# Stieltjes inversion for a distribution of relaxation times

## 1. Premises and conventions

I consider a linear, time-invariant element driven by a current proportional to $e^{zt}$. A steady sinusoid has $z=i\omega$ with $\omega>0$, so a capacitive impedance has a negative imaginary part. A resistance $R_1$ in parallel with a capacitance $C_1$ has the impedance $R_1/(1+z\tau)$, where $\tau=R_1C_1$. I take a series chain of such pairs with total resistance $R$ and write its impedance as $Z(z)=R\,\chi(z)$.

I fix a reference time $\tau_0$ and put $u=\ln(\tau/\tau_0)$, so that $du=d\ln\tau$. The pairs whose times lie in $du$ carry the resistance $R\,G(u)\,du$. Then

$$\chi(z)=\int_{-\infty}^{\infty}\frac{G(u)\,du}{1+z\tau},\qquad \tau=\tau_0e^{u}. \tag{1}$$

My premises on $G$ are that it is an ordinary integrable function, that $G\ge 0$, and that $\int G\,du=1$. It is a density per unit of the natural logarithm of $\tau$.

By the cut plane I mean the complex plane without the half-line $z\le 0$, so that $-\pi<\arg z<\pi$. All powers take their principal values. For $s>0$, the symbols $-s+i0$ and $-s-i0$ denote limits onto the upper and lower lips of the cut. The problem is to recover $G$ from $\chi$.

## 2. Analyticity in the cut plane

Write $z\tau=re^{i\theta}$ with $r>0$. The denominator of (1) obeys

$$|1+re^{i\theta}|^2=1+2r\cos\theta+r^2=(r+\cos\theta)^2+\sin^2\theta. \tag{2}$$

The middle form is at least 1 when $|\theta|\le\pi/2$, and the last form is at least $\sin^2\theta$. In a sector $|\arg z|\le\theta_0$ with $\pi/2\le\theta_0<\pi$, the integrand of (1) is therefore bounded by the integrable function $G/\sin\theta_0$.

The integrand is analytic in $z$, so this bound makes $\chi$ analytic throughout the cut plane, by the theorems of Fubini and Morera. Dominated convergence gives $\chi\to1$ as $z\to0$ and $\chi\to0$ as $|z|\to\infty$ within each such sector. Because $G$ is real, $\chi(\bar z)=\overline{\chi(z)}$.

A pair with time $\tau$ has its pole at $z=-1/\tau$, on the cut. To isolate that pair I rotate $z$ from the frequency axis, $\theta=\pi/2$, towards the upper lip, $\theta=\pi$.

## 3. The imaginary part along a ray

I multiply the numerator and denominator of $1/(1+re^{i\theta})$ by $1+re^{-i\theta}$, use (2), and divide through by $r$:

$$-\operatorname{Im}\frac{1}{1+re^{i\theta}}=\frac{r\sin\theta}{1+2r\cos\theta+r^2}=\frac{\sin\theta}{2[\cosh(\ln r)+\cos\theta]}. \tag{3}$$

I label the points of the ray at angle $0<\theta<\pi$ by $z=e^{-v+i\theta}/\tau_0$, with $v$ real. Then $r=e^{u-v}$, and (3) depends on $u$ and $v$ through their difference. I define

$$g_\theta(v)=-\frac1\theta\operatorname{Im}\chi\!\left(\frac{e^{-v+i\theta}}{\tau_0}\right),\qquad K_\theta(x)=\frac{\sin\theta}{2\theta\,(\cosh x+\cos\theta)}. \tag{4}$$

The imaginary part of (1) becomes a convolution:

$$g_\theta(v)=\int_{-\infty}^{\infty}K_\theta(v-u)\,G(u)\,du. \tag{5}$$

The kernel is positive, even, and decreasing in $|x|$. To integrate it I put $p=\tan(\theta/2)$ and differentiate:

$$\frac{d}{dx}\arctan\!\left(p\tanh\frac x2\right)=\frac{p}{(1+p^2)\cosh x+1-p^2}=\frac{\sin\theta}{2(\cosh x+\cos\theta)}.$$

The last step uses $\sin\theta=2p/(1+p^2)$ and $\cos\theta=(1-p^2)/(1+p^2)$. The weight of the kernel within a distance $a$ of its centre is thus

$$M_\theta(a)=\int_{-a}^{a}K_\theta\,dx=\frac2\theta\arctan\!\left(\tan\frac\theta2\,\tanh\frac a2\right). \tag{6}$$

As $a\to\infty$ this tends to 1. Hence $K_\theta$ has unit area, and $g_\theta$ is a weighted average of $G$ on every ray.

## 4. The limit onto the cut

Let $G$ be continuous at $v$. Given $\varepsilon>0$, I choose $a>0$ so that $|G(v-x)-G(v)|<\varepsilon$ for $|x|<a$. Since the kernel has unit area,

$$g_\theta(v)-G(v)=\int_{-\infty}^{\infty}K_\theta(x)\,[G(v-x)-G(v)]\,dx.$$

The region $|x|<a$ contributes at most $\varepsilon$ in modulus. Outside it I bound the two terms separately. For the first I use $K_\theta(x)\le K_\theta(a)$ and the unit area of $G$, and for the second I use (6):

$$|g_\theta(v)-G(v)|\le\varepsilon+K_\theta(a)+G(v)\,[1-M_\theta(a)]. \tag{7}$$

Now let $\theta\to\pi$ at fixed $a$. The numerator of $K_\theta(a)$ vanishes while its denominator tends to $2\pi(\cosh a-1)>0$, so $K_\theta(a)\to0$. In (6), $\tan(\theta/2)$ diverges and the arctangent tends to $\pi/2$, so $M_\theta(a)\to1$. As $\varepsilon$ was arbitrary, $g_\theta(v)\to G(v)$.

In this limit the point $z$ arrives at $-1/\tau+i0$ with $\tau=\tau_0e^{v}$. Renaming $v$ as $u$, I have the Stieltjes inversion formula:

$$\boxed{\,G(u)=-\frac1\pi\operatorname{Im}\chi\!\left(-\frac1\tau+i0\right)=\frac1\pi\left|\operatorname{Im}\chi\!\left(-\frac1\tau\pm i0\right)\right|\,} \tag{8}$$

It holds at each point of continuity of $G$. The lower lip gives the opposite sign of $\operatorname{Im}\chi$, because $\chi(\bar z)=\overline{\chi(z)}$. The form with the modulus, which serves on either lip, rests on the premise $G\ge0$.

By the identity theorem, the values of $\chi(i\omega)$ on any frequency interval fix $\chi$ in the whole cut plane. Two densities with the same spectrum on such an interval therefore agree wherever both are continuous.

## 5. When a given function has the form (1)

Equation (8) presupposes (1). Before applying it to a closed formula $f(z)$, I must show that $f$ has such a representation. I require four properties:

1. $f$ is analytic in the cut plane, and $f(\bar z)=\overline{f(z)}$.
2. $f\to0$ as $|z|\to\infty$, uniformly in angle.
3. $f$ is bounded near $z=0$.
4. $f$ extends continuously to each lip, apart from finitely many points $z_j<0$ near which $|f|\le A|z-z_j|^{-\beta}$, with constants $A$ and $\beta<1$.

I apply Cauchy's formula to $f(\zeta)/(\zeta-z)$ on a keyhole contour. It runs anticlockwise round a large circle, inwards along the upper lip, round the origin, and outwards along the lower lip, with small detours round the $z_j$.

The large circle contributes nothing in the limit, by property 2. Arcs of radius $\delta$ contribute $O(\delta)$ at the origin and $O(\delta^{1-\beta})$ at the $z_j$, and both vanish as $\delta\to0$. On the lips I put $\zeta=-s$, which leaves

$$f(z)=\frac{1}{2\pi i}\int_0^\infty\frac{f(-s-i0)-f(-s+i0)}{s+z}\,ds=-\frac1\pi\int_0^\infty\frac{\operatorname{Im}f(-s+i0)}{s+z}\,ds. \tag{9}$$

The second equality uses property 1. With $s=1/\tau$ I have $|ds|/(s+z)=du/(1+z\tau)$, so (9) is (1) with $G$ given by the signed form of (8). If this $G$ is non-negative, monotone convergence as $z\to0$ along the positive axis gives $\int G\,du=f(0^+)$. The premises of Section 1 then hold provided $f(0^+)=1$.

## 6. The Cole–Cole function

I take

$$\chi_C(z)=\frac{1}{1+(z\tau_0)^c},\qquad 0<c<1.$$

In the cut plane and on its lips, the argument of $(z\tau_0)^c$ is at most $\pi c<\pi$ in modulus. By (2) the denominator stays away from zero. The function is therefore analytic, bounded and continuous up to both lips. It decays as $|z|^{-c}$, is real on the positive axis and tends to 1 at the origin, so Section 5 applies.

On the upper lip, $(z\tau_0)^c=e^{-cu}e^{i\pi c}$. I use (3) with $r=e^{-cu}$ and with the angle $\pi c$, and divide by $\pi$:

$$\boxed{\,G_C=\frac{\sin\pi c}{2\pi\left[\cosh\!\big(c\ln(\tau/\tau_0)\big)+\cos\pi c\right]}\,} \tag{10}$$

This density is positive and even in $u$, with maximum $\tan(\pi c/2)/2\pi$ at $\tau=\tau_0$. Comparison with (4) shows that $G_C(u)=cK_{\pi c}(cu)$. Its area is therefore 1, and the share of the resistance in $|u|<U$ is $M_{\pi c}(cU)$. That share tends to 1 for every $U>0$ as $c\to1$, so the distribution contracts to a single relaxation time.

The same use of (3) on a general ray gives

$$g_\theta(v)=cK_{c\theta}(cv),\qquad g_\theta(0)=\frac{\tan(c\theta/2)}{2\theta}. \tag{11}$$

This curve falls to half its height where $\cosh cv+\cos c\theta=2(1+\cos c\theta)$. Its full width at half maximum, in $\ln\tau$, is

$$\Delta_\theta=\frac2c\operatorname{arcosh}(2+\cos c\theta). \tag{12}$$

Here $\theta=\pi$ gives the width of $G_C$, and $\theta=\pi/2$ gives that of the loss peak $-\operatorname{Im}\chi_C(i\omega)$.

I call the point of greatest $-\operatorname{Im}Z$ the apex of the arc, and denote its height by $H$ and its angular frequency by $\omega_p$. From (11) at $\theta=\pi/2$,

$$\omega_p\tau_0=1,\qquad \frac HR=\frac12\tan\frac{\pi c}{4}. \tag{13}$$

## 7. The Davidson–Cole function

Next I take

$$\chi_D(z)=(1+z\tau_0)^{-b},\qquad 0<b<1.$$

It is analytic off the half-line $z\le-1/\tau_0$, is real on the positive axis, decays as $|z|^{-b}$ and equals 1 at the origin. At $z=-1/\tau_0$ it diverges with the exponent $\beta=b<1$, which property 4 allows. Section 5 applies again.

On the upper lip, $1+z\tau_0=1-\tau_0/\tau+i0$. For $\tau>\tau_0$ this number is positive, so $\chi_D$ is real. For $\tau<\tau_0$ it has modulus $(\tau_0-\tau)/\tau$ and argument $\pi$, so that

$$\chi_D=\left(\frac{\tau}{\tau_0-\tau}\right)^{b}e^{-i\pi b}.$$

Equation (8) gives

$$\boxed{\,G_D=\frac{\sin\pi b}{\pi}\left(\frac{\tau}{\tau_0-\tau}\right)^{b}\ \text{ for }\tau<\tau_0,\qquad G_D=0\ \text{ for }\tau>\tau_0\,} \tag{14}$$

With $y=\tau/\tau_0$ and $du=dy/y$, the share of the resistance at times below $y_1\tau_0$, for $y_1\le1$, is

$$P(y_1)=\frac{\sin\pi b}{\pi}\int_0^{y_1}y^{b-1}(1-y)^{-b}\,dy. \tag{15}$$

At $y_1=1$ the integral is Euler's beta function, $\Gamma(b)\Gamma(1-b)=\pi/\sin\pi b$. Thus $P(1)=1$, and the divergence of $G_D$ at $\tau_0$ is integrable.

To find the apex I put $\omega\tau_0=\tan\varphi$ with $0<\varphi<\pi/2$. Then $1+i\omega\tau_0=e^{i\varphi}/\cos\varphi$, and $-\operatorname{Im}\chi_D=\cos^b\varphi\,\sin b\varphi$. The derivative with respect to $\varphi$ is $b\cos^{b-1}\varphi\,\cos[(1+b)\varphi]$, which changes sign once, at $(1+b)\varphi=\pi/2$. There $\sin b\varphi=\cos\varphi$, so

$$\varphi_p=\frac{\pi}{2(1+b)},\qquad \omega_p\tau_0=\tan\varphi_p,\qquad \frac HR=\cos^{1+b}\varphi_p. \tag{16}$$

I can write $\ln(H/R)=(\pi/2)\ln(\cos\varphi_p)/\varphi_p$. This decreases with $\varphi_p$, because $\ln\cos\varphi$ is concave and vanishes at zero. Hence $H/R$ rises monotonically from 0 to $1/2$ as $b$ goes from 0 to 1, and each height in that range fixes one $b$.

## 8. How much the frequency axis smooths the distribution

At $\theta=\pi/2$ the kernel is $1/(\pi\cosh x)$. The normalised loss $g_{\pi/2}=-(2/\pi)\operatorname{Im}\chi(i\omega)$, read at $\tau=1/\omega$, is $G$ averaged with this kernel.

To quantify the averaging I need the transform $\hat K_\theta(k)=\int e^{ikx}K_\theta(x)\,dx$. For real $k\ne0$ I integrate $e^{ikx}\sin\theta/(\cosh x+\cos\theta)$ round the strip $0\le\operatorname{Im}x\le2\pi$, whose distant ends contribute nothing. If $J$ is the integral along the real axis, the upper edge gives $-e^{-2\pi k}J$. The poles lie at $x=i(\pi\mp\theta)$, where $\sinh x=\pm i\sin\theta$. The residue theorem gives

$$(1-e^{-2\pi k})\,J=2\pi\left[e^{-k(\pi-\theta)}-e^{-k(\pi+\theta)}\right].$$

Since $\hat K_\theta=J/2\theta$,

$$\hat K_\theta(k)=\frac{\pi\sinh k\theta}{\theta\sinh\pi k}=1-\frac{\pi^2-\theta^2}{6}\,k^2+O(k^4). \tag{17}$$

On the frequency axis this is $1/\cosh(\pi k/2)$, and the convolution theorem turns (5) into

$$\hat G(k)=\cosh(\pi k/2)\;\hat g_{\pi/2}(k). \tag{18}$$

An error in the loss curve at wavenumber $k$ is therefore multiplied by $\cosh(\pi k/2)$ in the recovered density. This factor grows without bound, so the inversion is unique but is not stable against errors that vary rapidly in $\ln\omega$.

The $k^2$ term of (17) shows that $K_\theta$ has the variance $(\pi^2-\theta^2)/3$. Variances add under convolution, so the normalised loss has the variance of $G$ plus $\pi^2/4$, whenever that of $G$ is finite. For the Cole–Cole density, the scaling $G_C(u)=cK_{\pi c}(cu)$ gives the variance of $\ln\tau$ as

$$\sigma^2=\frac{\pi^2(1-c^2)}{3c^2}. \tag{19}$$

## 9. Illustration: a model grain-boundary arc of yttria-stabilised ZrO₂

I model the grain-boundary arc by $Z=R\chi$, taking the contributions of the grain interiors and electrodes as already subtracted. I assume a chord $R$ of 5000 Ω, an apex height $H$ of 2000 Ω and an apex frequency $\omega_p/2\pi$ of 1000 Hz. All results below belong to this model.

I match both functions to these three assumed values, writing $\tau_C$ and $\tau_D$ for their respective $\tau_0$.

- For the Cole–Cole function, (13) gives $c$ = 0.859 and $\tau_C$ = 0.159 ms.
- For the Davidson–Cole function, solving (16) gives $b$ = 0.628 and $\tau_D$ = 0.230 ms.

I now follow the limit of Section 4 at the fixed time $\tau=1/\omega_p=\tau_C$, evaluating $g_\theta$ from (4) on rays that approach the cut. The last row comes from (10) and (14).

| $\pi-\theta$ | Cole–Cole | Davidson–Cole |
|---|---|---|
| $\pi/2$ (frequency axis) | 0.2546 | 0.2546 |
| $10^{-1}\pi$ | 0.4752 | 0.4922 |
| $10^{-2}\pi$ | 0.6720 | 0.5047 |
| $10^{-3}\pi$ | 0.7036 | 0.4903 |
| limit $G$ | 0.7074 | 0.4885 |

The two columns start from the same value, $2H/\pi R$, and converge to different densities.

For the Cole–Cole model, (12) gives a half-maximum width of 0.440 decades for the distribution and 1.45 decades for the loss peak. Reading the loss peak as the distribution would overstate the width by a factor of 3.30. By (19), the standard deviation of $\ln\tau$ is 1.08. By (6), 95.0% of the resistance lies within a factor of 10 of $\tau_C$.

The limit of Section 4 carries the loss peak continuously into the distribution, as I show by plotting $g_\theta$ against $\tau/\tau_C$ on four rays for the Cole–Cole model with $c$ = 0.859, together with $G_C$ from (10). Every curve has unit area in $\ln\tau$. As the ray turns from the frequency axis towards the cut, the peak narrows and its height rises from 0.2546 towards 0.7074.

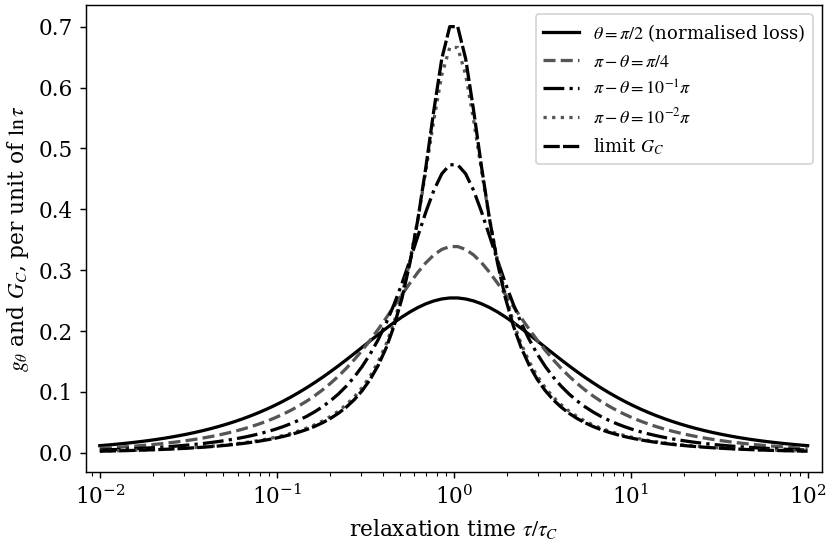

The two models place the resistance differently. Times below $\tau_C/10$ carry 2.50% of it in the Cole–Cole model and, by (15), 8.87% in the Davidson–Cole model. Times above $\tau_D$ carry 27.5% in the first and none in the second. The chord, apex height and apex frequency thus do not determine the distribution.

The flanks of the arc separate the two cases. Inserting (10) and (14) into (1) and integrating numerically at $\omega=10\,\omega_p$, I obtain $-\operatorname{Im}Z$ = 624.8 Ω for the Cole–Cole density and 755.6 Ω for the Davidson–Cole density. The closed forms $R\chi_C$ and $R\chi_D$ give the same values, 624.8 Ω and 755.6 Ω.